Finite-length threshold for capillary rupture of a bridging filament

Premises

The conducting state of an electrochemical metallisation cell is modelled as a metal cylinder of radius r that joins two rigid, parallel, plane electrodes at z = 0 and z = L. The bridge keeps its volume and exchanges no matter with the electrodes or the surroundings. Its free surface has a constant, isotropic energy γ per unit area. Surface and interface energies make up its whole energy, and no bias is applied while its shape evolves.

A rim is the line along which the free surface meets an electrode. A pinned rim stays on its original circle. A sliding rim moves freely over an electrode whose covered and bare parts have equal energies per unit area, so that by Young's law the contact angle is a right angle. For either kind of rim the energy is E = γA plus a constant, where A is the area of the free surface.

A perturbation is admissible if it is continuous and piecewise smooth, keeps the volume and leaves pinned rims in place. The bridge is linearly unstable if some admissible perturbation lowers E at second order in its amplitude. It is linearly stable if every admissible perturbation other than a rigid shift raises E at that order.

The resistance R is that of the undeformed bridge alone. It follows from Ohm's law with equipotential end faces and a uniform resistivity ρ that is independent of r.

Result

Both rims pinned: the bridge is linearly unstable for L > 2πr, that is, for R > 4πρ/L.

Both rims sliding: it is linearly unstable for L > πr, that is, for R > πρ/L.

One rim pinned and one sliding: it is linearly unstable for L > βr, that is, for R > β²ρ/(πL), where β = 4.493 is the first positive root of tan β = β.

In each case the bridge is linearly stable when the inequality is reversed. A half cylinder that lies on an insulating substrate, and whose contact lines slide on it at a right angle, has the same thresholds in L/r and twice the threshold resistances.

In the proofs, φ is the angle about the axis and t is time. The subscripts z, φ and t denote partial derivatives, and a prime denotes the derivative with respect to z. Integrals over z run from 0 to L, and those over φ from 0 to 2π, unless other limits are stated.

Problem 1. Energy of a deformed bridge

Let the surface lie at the distance a = r + u(φ, z) from the axis, with u small in height and slope. Show that at fixed volume the energy changes at second order by

ΔE = (γr/2) ∫∫ [u_z² + (u_φ² − u²)/r²] dφ dz,   (1)

and that to first order the volume condition requires u to have zero mean.

Solution. In cylindrical coordinates the area and the volume are

A = ∫∫ √[a²(1 + a_z²) + a_φ²] dφ dz,   V = (1/2) ∫∫ a² dφ dz.

To second order in u the square root equals r + u + r u_z²/2 + u_φ²/(2r). The area therefore changes by

ΔA = ∫∫ [u + r u_z²/2 + u_φ²/(2r)] dφ dz.

Equating V to πr²L gives

∫∫ u dφ dz = −(1/(2r)) ∫∫ u² dφ dz.

The term of ΔA that is linear in u is thus of second order, so the cylinder is an equilibrium shape. Substituting for this term and multiplying by γ gives (1).

At first order the volume condition reads ∫∫ u dφ dz = 0. Conversely, any u of zero mean can be completed to a shape of the correct volume by adding a second-order multiple of sin(πz/L). This addition vanishes at both rims and alters (1) at third order. The stability problem is therefore to find the sign of (1) for functions of zero mean that vanish at pinned rims.

Problem 2. Reduction to one number

Show that perturbations which depend on φ cannot make the bridge unstable, and that the threshold has the form L = βr, with a pure number β fixed by the rim conditions.

Solution. Expand u in a Fourier series in φ. By orthogonality, (1) is a sum of separate contributions from the terms of this series. A term h(z) cos mφ or h(z) sin mφ with m ≥ 1 has zero mean and contributes

(πγr/2) ∫ [h′² + (m² − 1)h²/r²] dz.

This is not negative. For a nonzero h it vanishes when m = 1 and h is constant, and it is positive otherwise. The vanishing case is a rigid sideways shift, which a pinned rim forbids.

There remains the axisymmetric term, written u(z) from here on. It contributes

ΔE = πγr Q,   Q = ∫ (u′² − u²/r²) dz,   with ∫ u dz = 0.   (2)

Define κ² as the minimum of the quotient ∫ u′² dz / ∫ u² dz over the nonzero functions of zero mean that vanish at pinned rims. Then

Q ≥ (κ² − 1/r²) ∫ u² dz,   (3)

with equality for the minimising function. The bridge is therefore linearly stable for κr > 1 and linearly unstable for κr < 1. Measuring z in units of L shows that κ = β/L, where β depends on the rim conditions and on no length. The condition for instability becomes

L > βr.   (4)

Problem 3. Both rims sliding

Show that β = π when both rims slide, and find the shape that first becomes unstable.

Solution. No condition is imposed on the end values of u. Reflect u in the plane z = 0 and repeat it with period 2L. The extended function is even and continuous, so it has a cosine series that may be differentiated term by term. The zero mean removes the constant term:

u = Σ c_n cos(nπz/L),   n = 1, 2, 3, …

Parseval's theorem gives

∫ u² dz = (L/2) Σ c_n²,   ∫ u′² dz = (L/2) Σ (nπ/L)² c_n².

The quotient is a weighted mean of the numbers (nπ/L)². Its minimum is (π/L)², reached by u ∝ cos(πz/L). Hence β = π, and the bridge is unstable for L > πr.

The minimising shape has zero slope at both ends, so it keeps the right angle of contact. It thickens the bridge at one electrode and forms a neck at the other.

Problem 4. Both rims pinned

Show that β = 2π when both rims are pinned, and locate the neck.

Solution. Now u(0) = u(L) = 0. Since the two end values agree, repeating u with period L gives a continuous function. Its Fourier series again has no constant term:

u = Σ [c_n cos(2πnz/L) + d_n sin(2πnz/L)],   n = 1, 2, 3, …

Parseval's theorem gives

∫ u² dz = (L/2) Σ (c_n² + d_n²),
∫ u′² dz = (L/2) Σ (2πn/L)² (c_n² + d_n²).

The quotient is therefore at least (2π/L)². The function sin(2πz/L) attains this value, has zero mean and vanishes at both ends. Hence β = 2π, and the bridge is unstable for L > 2πr.

The minimising shape has one bulge and one neck. The neck lies at z = 3L/4 or at z = L/4, according to the sign of the amplitude.

The half wave sin(πz/L) also vanishes at both ends and has the smaller quotient (π/L)². It is not admissible, because its mean is 2/π and it changes the volume at first order. The factor of 2 between the two thresholds thus results from pinning and volume conservation acting together.

Problem 5. One rim of each kind

Pin the rim at z = 0 and let the rim at z = L slide. Show that β is the first positive root of tan β = β.

Solution. Minimise ∫ u′² dz at fixed ∫ u² dz and zero mean. With Lagrange multipliers κ² and C, the Euler–Lagrange equation is

u″ + κ²u = C.

The free end supplies the natural boundary condition u′(L) = 0. Multiplying the equation by u and integrating by parts shows that the multiplier κ² equals the quotient of Problem 2, so the smallest positive κ is required. The solutions with u′(L) = 0 and u(0) = 0 are the multiples of

u = cos[κ(L − z)] − cos κL.

Their integral is proportional to (sin κL)/κ − L cos κL. With β = κL, zero mean requires

sin β − β cos β = 0.

The left side vanishes at β = 0 and has the derivative β sin β. It rises to π at β = π and then falls to −1 at β = 3π/2. The first positive root therefore lies between π and 3π/2, and it is β = 4.493. This threshold lies between those of Problems 3 and 4.

Problem 6. From instability to rupture

Let both rims be pinned or both sliding, and let L ≥ βr. Show that a continuous family of shapes of equal volume leads from the cylinder to a closed neck, and that every deformed member has less energy than the cylinder.

Solution. Take

a² = r²(1 + εf),   0 ≤ ε ≤ 1,

with f = sin kz and k = 2π/L for pinned rims, or f = cos kz and k = π/L for sliding rims. In both cases kr ≤ 1. Since f has zero mean, the volume π ∫ a² dz is independent of ε. Pinned rims stay in place because f vanishes there. At ε = 1 the radius falls to zero where f = −1, and the bridge is severed.

The area is A = 2π ∫ √[a² + (aa′)²] dz, and that of the cylinder is A₀ = 2πrL. Let ⟨ ⟩ denote the mean over a period of an angle ψ. Both choices of f give

A/A₀ = ⟨√[1 + ε sin ψ + (krε/2)² cos²ψ]⟩.   (5)

Put p = 1 + (ε/2) sin ψ, which is positive, and q = (ε²/4) cos 2ψ. For kr ≤ 1 the radicand is at most p² + q. Squaring both sides verifies that √(p² + q) ≤ p + q/(2p). Since ⟨p⟩ = 1,

A/A₀ ≤ 1 + (ε²/8) ⟨(cos 2ψ)/p⟩.

Averaging the values at ψ and ψ + π replaces 1/p by the weight 1/[1 − (ε²/4) sin²ψ]. By symmetry the mean may then be taken over 0 < ψ < π/2, where this weight increases with ψ. Pair each ψ below π/4 with π/2 − ψ. The two values of cos 2ψ are opposite, and the negative one carries the larger weight. The mean is therefore negative, and A < A₀ for 0 < ε ≤ 1.

The bridge can thus reach rupture without rising above its initial energy. At the threshold kr = 1, equation (5) gives A/A₀ = 0.971 for the shape with the closed neck.

Problem 7. Growth by surface diffusion

Let atoms of volume Ω have the chemical potential μ = μ₀ + γΩK, where μ₀ is a constant and K is the sum of the principal curvatures. Let them move along the surface with the flux J = −Mμ′ per unit length of circumference, where the mobility M is constant and J vanishes at the rims. Put B = MγΩ². Show that in the linearised motion axisymmetric perturbations stay bounded for L < βr, and that some grow exponentially for L > βr. Find the rates for sliding rims and a lower bound on the rate for pinned rims.

Solution. For a surface of revolution

K = 1/[a√(1 + a′²)] − a″/(1 + a′²)^(3/2).

To first order K = 1/r + w, with w = −u″ − u/r². Conservation of atoms gives u_t = −ΩJ′, that is,

u_t = Bw″ = −B(u⁗ + u″/r²).   (6)

For t > 0 the end conditions are w′ = 0, together with u = 0 at a pinned rim or u′ = 0 at a sliding rim.

Let U(z) be the integral of u from 0 to z, and put N = ∫ U² dz. The function U vanishes at both ends and obeys U_t = Bw′. Integrations by parts, whose boundary terms vanish for either kind of rim, give

Q = ∫ uw dz = −∫ Uw′ dz,
dN/dt = 2B ∫ Uw′ dz = −2BQ,
dQ/dt = 2 ∫ w u_t dz = −2B ∫ w′² dz.

So Q cannot increase. For L < βr, inequality (3) then bounds ∫ u² dz at all later times.

For L > βr define g = −BQ/N, so that dN/dt = 2gN. Its derivative is

dg/dt = (2B²/N²) [N ∫ w′² dz − Q²],

and the Cauchy–Schwarz inequality applied to Q = −∫ Uw′ dz shows that this is not negative. The amplitude √N therefore grows at least as fast as exp(g₀t), where g₀ is the initial value of g. If the initial shape is the minimising function of Problem 2, Q is negative and g₀ is positive. The energetic and the kinetic thresholds coincide.

For sliding rims each function cos(nπz/L) meets all the end conditions. By (6) it grows as exp(σ_n t), with

σ_n = B(nπ/L)² [1/r² − (nπ/L)²].   (7)

For pinned rims start from u ∝ sin kz with k = 2π/L. The amplitude cancels from g, so it may be set to 1. Then U = (1 − cos kz)/k, N = 3L/(2k²) and Q = (L/2)(k² − 1/r²). The growth rate is at least

g₀ = (B/3)(2π/L)² [1/r² − (2π/L)²].   (8)

Problem 8. Threshold resistances

Show that the instability condition is R > R_c with R_c = β²ρ/(πL), and express σ₁ and g₀ through R.

Solution. Between equipotential end faces the field in the cylinder is uniform, so R = ρL/(πr²). By (4) the bridge is unstable when its radius is below r_c = L/β. At fixed L the resistance rises as r falls, so the condition becomes R > R_c, where

R_c = ρL/(πr_c²) = β²ρ/(πL).   (9)

Setting β = 2π gives R_c = 4πρ/L for pinned rims, and setting β = π gives R_c = πρ/L for sliding rims. The ratio of the two is 4, and neither contains γ. The threshold resistance falls as 1/L because the critical cross-section grows as L².

Since R/R_c = (r_c/r)², equations (7) and (8) become

σ₁ = B(π/L)⁴ (R/R_c − 1) for sliding rims,
g₀ = (B/3)(2π/L)⁴ (R/R_c − 1) for pinned rims,   (10)

each with the R_c of its own rim condition.

Problem 9. A bridge lying on a substrate

Let the bridge be a half cylinder of radius r whose flat face rests on a rigid, plane insulator perpendicular to the electrodes. The covered and bare parts of the insulator have equal energies per unit area. The two contact lines along the bridge slide freely, and no atoms cross them. Show that the thresholds in L/r are unchanged and that the threshold resistances double.

Solution. The insulator adds a constant to the energy, so changes of E are again γ times changes of the free area. Reflect the bridge in the plane of the insulator. Each admissible shape of the half cylinder becomes an admissible shape of a full cylinder, with twice the volume and twice the free area. Conversely, each mirror-symmetric shape of the full cylinder arises in this way.

If the full cylinder is stable, the half cylinder is therefore stable too. If the full cylinder is unstable, its minimising perturbation is axisymmetric and hence mirror-symmetric, and it lowers the energy of the half cylinder as well. The values of β are unchanged.

The shapes of Problem 6 and the motions of Problem 7 are also axisymmetric, and they carry no flux across the contact lines. Their results carry over. The cross-section is now πr²/2, so

R = 2ρL/(πr²),   R_c = 2β²ρ/(πL).   (11)

This gives R_c = 8πρ/L for pinned rims and R_c = 2πρ/L for sliding rims. The relation R/R_c = (r_c/r)² still holds, and so does (10).

Problem 10. An Ag bridge across a lateral gap on SiO₂

An Ag bridge lies on SiO₂ and spans a gap L = 50 nm. Model it as the half cylinder of Problem 9, with an assumed isotropic surface energy and an assumed right angle of contact on the oxide. Take an assumed resistivity ρ = 10⁻⁷ Ω m and an assumed coefficient B = 100 nm⁴/s. All results are those of this model.

(a) Find the critical radii and the threshold resistances, and give those of a free cylinder for comparison.
(b) Classify three bridges, numbered 1 to 3, with the resistances 10 Ω, 20 Ω and 100 Ω.
(c) Find the times in which their unstable perturbations grow by a factor e when both rims slide, and bound that time when both are pinned.

Solution. (a) The critical radius r_c = L/β depends on neither ρ nor B. Equation (11) gives the threshold on the oxide, and (9) gives that of the free cylinder.

Both rims sliding: r_c = 15.9 nm; R_c = 12.6 Ω on the oxide and 6.28 Ω for the free cylinder.

One rim of each kind: r_c = 11.1 nm; R_c = 25.7 Ω on the oxide and 12.9 Ω for the free cylinder.

Both rims pinned: r_c = 7.96 nm; R_c = 50.3 Ω on the oxide and 25.1 Ω for the free cylinder.

(b) By (11) the radius is r = √[2ρL/(πR)].

Bridge 1 has r = 17.8 nm and L/r = 2.80. This is below π, so it is linearly stable under all three rim conditions.

Bridge 2 has r = 12.6 nm and L/r = 3.96. This lies between π and 4.493. The bridge is unstable if both rims slide, and pinning one rim is enough to make it linearly stable.

Bridge 3 has r = 5.64 nm and L/r = 8.86. This exceeds 2π, so it is unstable under all three rim conditions.

(c) By (7), mode n of a bridge with sliding rims grows when L/r > nπ. Bridge 2 therefore has one growing mode, and (10) gives 1/σ₁ = 1080 s.

For bridge 3, L/r lies between 2π and 3π, so two modes grow. Their times are 1/σ₁ = 92.2 s and 1/σ₂ = 40.5 s, and the second mode is the faster. With both rims pinned, a perturbation that starts as sin(2πz/L) grows by a factor e in at most 1/g₀ = 122 s. By Problem 6, this bridge can reach a closed neck without rising above its initial energy, whether both rims slide or both are pinned.

In this model a bridge across the 50 nm gap is linearly stable under all three rim conditions below 12.6 Ω and linearly unstable under all three above 50.3 Ω. Between these two resistances the rim conditions decide its stability.

Equation (11) extends this classification to other gaps, and the figure shows its three threshold resistances against L for the half cylinder with ρ = 10⁻⁷ Ω m. Each falls as 1/L, and a bridge is linearly unstable above the curve for its rim conditions. At L = 50 nm, bridge 1 (10 Ω) lies below all three curves, bridge 2 (20 Ω) lies above only the curve for two sliding rims, and bridge 3 (100 Ω) lies above all three.

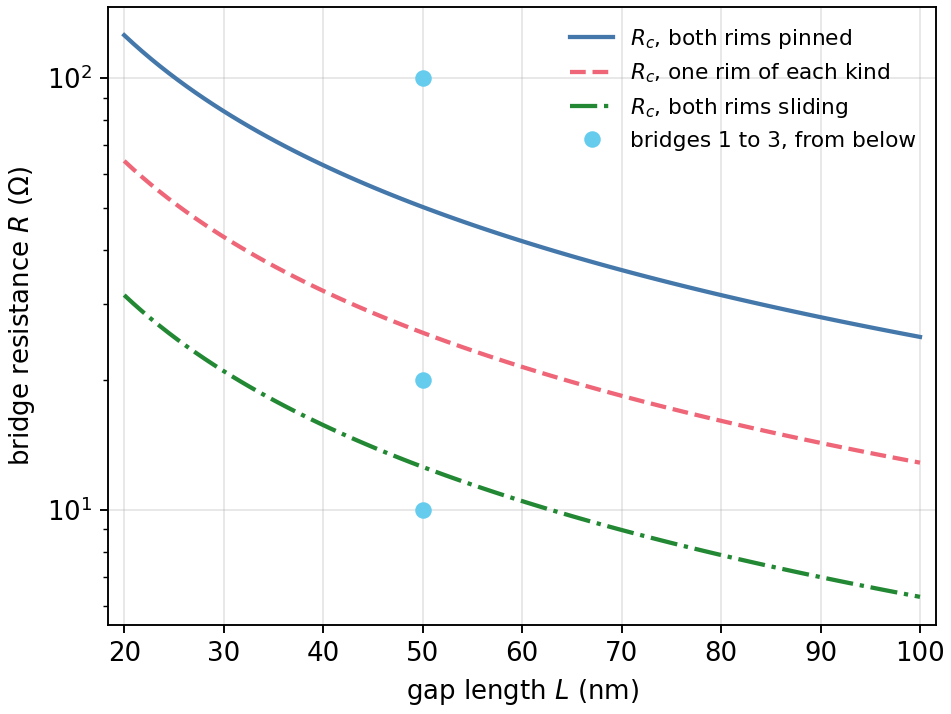

